METAL–DIELECTRIC BAND OFFSET WITH INTERFACE-STATE PINNING

Statement

Let a metal meet a dielectric through a thin charge-free gap of thickness d and permittivity ε_i. Let the dielectric side of the gap carry interface states of constant density D_i per area and energy, filled in equilibrium with the metal. If the dielectric has no field just beyond these states, the electron barrier is

φ_n = S (Φ_M − Φ_CNL) + Φ_CNL − χ,  (1)

S = 1/(1 + a),  a = q² D_i d/ε_i.  (2)

If the dielectric does carry a displacement G just beyond the states, counted positive from metal to dielectric, then

φ_n(G) = S (Φ_M − Φ_CNL) + Φ_CNL − χ + S q d G/ε_i.  (3)

The barrier φ_n is the energy that an electron at the metal Fermi level needs to reach the conduction-band edge of the dielectric at the interface. 

Symbols and sign conventions

All energies are electron energies and increase upward. The elementary charge q is positive. SI units are used, so D_i counts states per square metre and per joule, and ε_i is the relative permittivity of the gap times ε₀. The x axis points from the metal into the dielectric. The metal surface lies at x = 0 and the sheet of interface states at x = d.

E_F: Fermi level of the metal.
E_C: conduction-band edge of the dielectric at x = d.
E_CNL: charge-neutrality level of the interface states.
W_M = E_F + Φ_M: local vacuum level of the metal, where Φ_M is its work function.
W_D = E_C + χ: local vacuum level of the dielectric at x = d, where χ is its electron affinity.
Φ_CNL = W_D − E_CNL: depth of the neutrality level below the local vacuum level of the dielectric.
Δ = W_D − W_M: step of the vacuum level across the gap.
u = E_F − E_CNL: position of the Fermi level relative to the neutrality level.
σ: charge per area of the interface states.
F: x component of the electric field in the gap.
φ_n = E_C − E_F: electron barrier.

Premises

P1. The interface is planar and uniform. The gap between x = 0 and x = d holds no charge, and its permittivity is constant.

P2. The surface dipoles contained in Φ_M and χ do not change on contact. The step Δ then equals the change in electrostatic energy of an electron across the gap.

P3. The interface states form a sheet at x = d and move rigidly with the bands of the dielectric. The quantities Φ_CNL and χ are therefore constants.

P4. The states are independent one-electron states with constant density D_i at all energies. They are neutral in total when all states below E_CNL are filled and all states above it are empty.

P5. The states exchange electrons with the metal and are filled by the Fermi function with the metal's E_F and temperature T.

P6. For result (1), the displacement just beyond the sheet vanishes. Result (3) drops this premise.

P7. The barrier is the band-edge difference E_C − E_F. Image-force lowering is not part of this definition.

Proof

Step 1: charge of the interface states. Write f(E) = 1/(1 + exp[(E − E_F)/kT]). Relative to the neutral filling, the sheet has gained the electrons above E_CNL and lost those missing below it. The excess number of electrons per area is

N = D_i [ ∫ f dE from E_CNL to ∞ − ∫ (1 − f) dE from −∞ to E_CNL ].

Since f is the derivative of −kT ln(1 + exp[(E_F − E)/kT]), the first integral equals kT ln(1 + exp[u/kT]). In the same way the second equals kT ln(1 + exp[−u/kT]). The identity 1 + exp(v) = exp(v) [1 + exp(−v)], with v = u/kT, reduces their difference to u. Hence

N = D_i u,  σ = −q D_i u.  (4)

The temperature has cancelled. In the limit T → 0 the filling differs from the neutral one only between E_CNL and E_F, so in that limit it is enough that D_i be constant between these two levels.

Step 2: field in the gap. Gauss's law for a thin box around the sheet gives G − ε_i F = σ, so that

F = (G − σ)/ε_i.  (5)

By P1 this field is uniform across the gap.

Step 3: vacuum-level step. The force on an electron is −qF, so its electrostatic energy rises by qF per unit length along x. Integration from 0 to d, with P2, gives

Δ = q F d = q d (G − σ)/ε_i.

Inserting σ from (4) and a from (2) yields

Δ = q d G/ε_i + a u.  (6)

The sign of the second term follows the charge: if E_F lies above E_CNL, the sheet is negative and raises the electron energy on the dielectric side.

Step 4: alignment of the levels. The definitions of the two vacuum levels give

u = E_F − E_CNL = (W_M − Φ_M) − (W_D − Φ_CNL) = Φ_CNL − Φ_M − Δ.  (7)

Step 5: self-consistent solution. Equation (6) gives the step that a charge produces, and equation (7) gives the level position that a step produces. Eliminating Δ leads to

(1 + a) u = Φ_CNL − Φ_M − q d G/ε_i.

Because a is not negative, 1 + a cannot vanish, and the solution is unique:

u = S (Φ_CNL − Φ_M − q d G/ε_i).  (8)

Step 6: barrier. The band edge and the neutrality level share the vacuum level W_D, so E_C − E_CNL = Φ_CNL − χ. Therefore

φ_n = (E_C − E_CNL) − (E_F − E_CNL) = Φ_CNL − χ − u.

Substituting (8) gives (3), and setting G = 0 gives (1). This completes the proof.

Second derivation from the energy minimum

For G = 0 and T → 0, the sheet charge also follows from an energy balance. Transfer N electrons per area from the metal to the sheet, where negative N means transfer in the opposite direction. Without a vacuum step, the neutrality level lies at Φ_M − Φ_CNL relative to E_F. Filling the states in order of energy costs N (Φ_M − Φ_CNL) + N²/(2D_i). The transferred charge and its counterpart on the metal form a plane capacitor with energy q² N² d/(2ε_i). The total energy per area is

U(N) = N (Φ_M − Φ_CNL) + N² (1 + a)/(2D_i).

Its second derivative, (1 + a)/D_i, is positive, so the one stationary point is the minimum:

N = −S D_i (Φ_M − Φ_CNL).

This equals D_i u with u from (8) at G = 0. The energy balance thus reproduces the charge found from Gauss's law.

Consequences

Limits. As D_i → 0, S → 1 and φ_n → Φ_M − χ. The barrier then follows the work function in full. As D_i → ∞ at fixed d > 0 and ε_i, S → 0 and φ_n → Φ_CNL − χ. The Fermi level is then pinned at the neutrality level, and the metal no longer affects the barrier.

Interpolation. Equation (1) can be rewritten as

φ_n = S (Φ_M − χ) + (1 − S)(Φ_CNL − χ).

For finite positive a, S lies between 0 and 1, so φ_n lies between the two limits whenever they differ.

Change of metal. If the metal is replaced while D_i, d, ε_i, Φ_CNL and χ stay fixed, the barrier changes by S times the change in work function. A plot of φ_n against Φ_M is then a straight line of slope S through the point (Φ_CNL, Φ_CNL − χ). From (2), the slope determines the combination

D_i d/ε_i = (1/S − 1)/q²,

but not its three factors separately.

Interface charge. At G = 0, equations (4) and (8) give σ = q D_i S (Φ_M − Φ_CNL). As D_i → ∞ this charge tends to the finite value ε_i (Φ_M − Φ_CNL)/(q d), which is the charge whose field moves the neutrality level to the Fermi level.

Hole barrier. If the dielectric has band gap E_g, the energy from its valence-band edge up to E_F is φ_p = E_g − φ_n. A change that lowers one barrier at fixed E_g raises the other by the same amount.

Field in the dielectric. A field that drives electrons from the metal into the dielectric points toward the metal, so G is negative. By (3) it lowers φ_n by S q d |G|/ε_i. The factor S appears because the interface states recharge and screen part of the potential drop across the gap.

Numerical illustration: a model of ruthenium on silicon nitride

A ruthenium line on silicon nitride is represented by a model contact. All its material and interface parameters are assumed, and the results belong to this model:

Work function Φ_M = 5.0 eV
Neutrality-level depth Φ_CNL = 4.6 eV
Electron affinity χ = 2.0 eV
Band gap E_g = 5.0 eV
Interface-state density D_i = 5 × 10¹³ eV⁻¹ cm⁻²
Gap thickness d = 0.3 nm
Relative permittivity of the gap = 3
Relative permittivity of the dielectric = 7

With D_i converted to states per joule and square metre, equation (2) gives a = 0.905 and S = 0.525. For zero field in the dielectric, equation (1) gives

φ_n = 2.81 eV.

The limit without interface states would be 3 eV, and the fully pinned limit would be 2.60 eV. The hole barrier is φ_p = 2.19 eV.

The Fermi level lies 0.210 eV below the neutrality level. The sheet is therefore positive, with 1.05 × 10¹³ elementary charges per cm². The vacuum-level step is Δ = −0.190 eV, and the gap field is F = −0.633 V/nm. Its negative sign means that the field points from the positive sheet toward the metal.

The electron barrier φ_n at zero field in the dielectric is plotted against D_i for the model's work function and for two others, with Φ_CNL = 4.6 eV, χ = 2.0 eV, d = 0.3 nm and a relative gap permittivity of 3 held fixed. The curves start near their separate values Φ_M − χ and merge at the pinned limit Φ_CNL − χ, from above or below according to the sign of Φ_M − Φ_CNL. At the marked density of the model the metals are still distinguishable, with their barriers separated by 0.525 times the difference in work function.

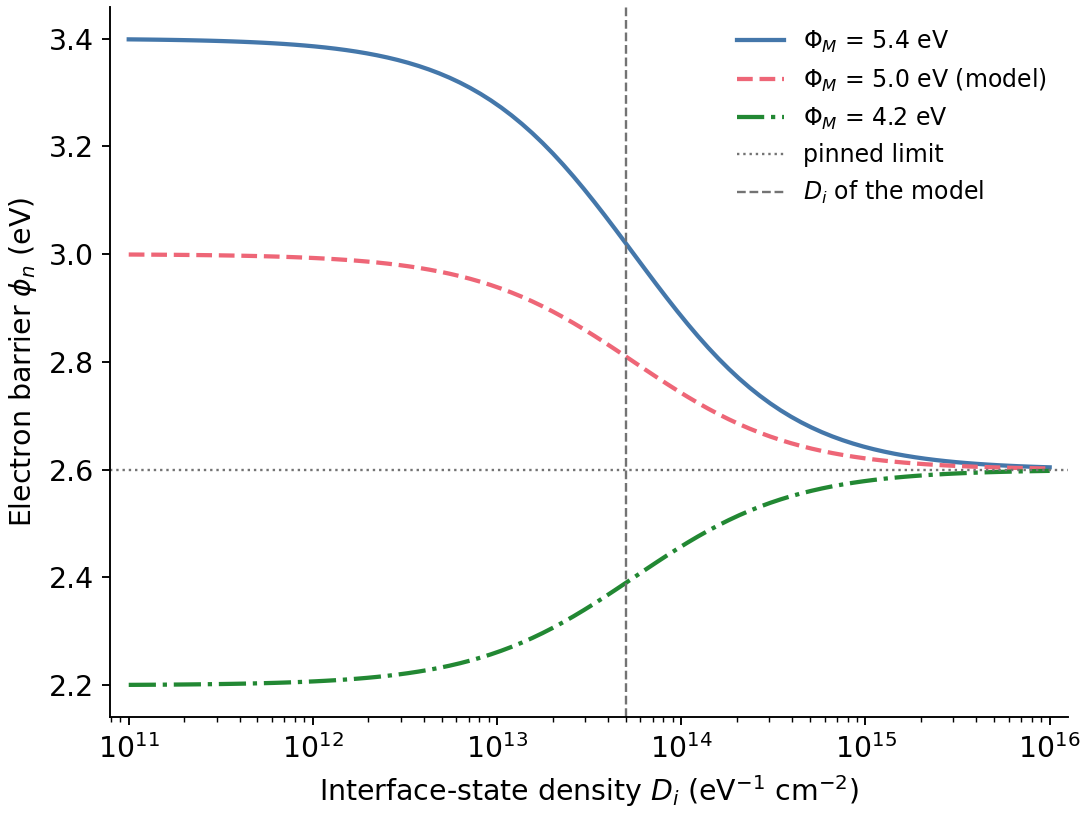

Now let a field of 0.1 V/nm in the dielectric point toward the metal. The displacement has magnitude |G| = 0.00620 C/m², and equation (3) lowers the electron barrier by 0.0368 eV, to

φ_n(G) = 2.77 eV.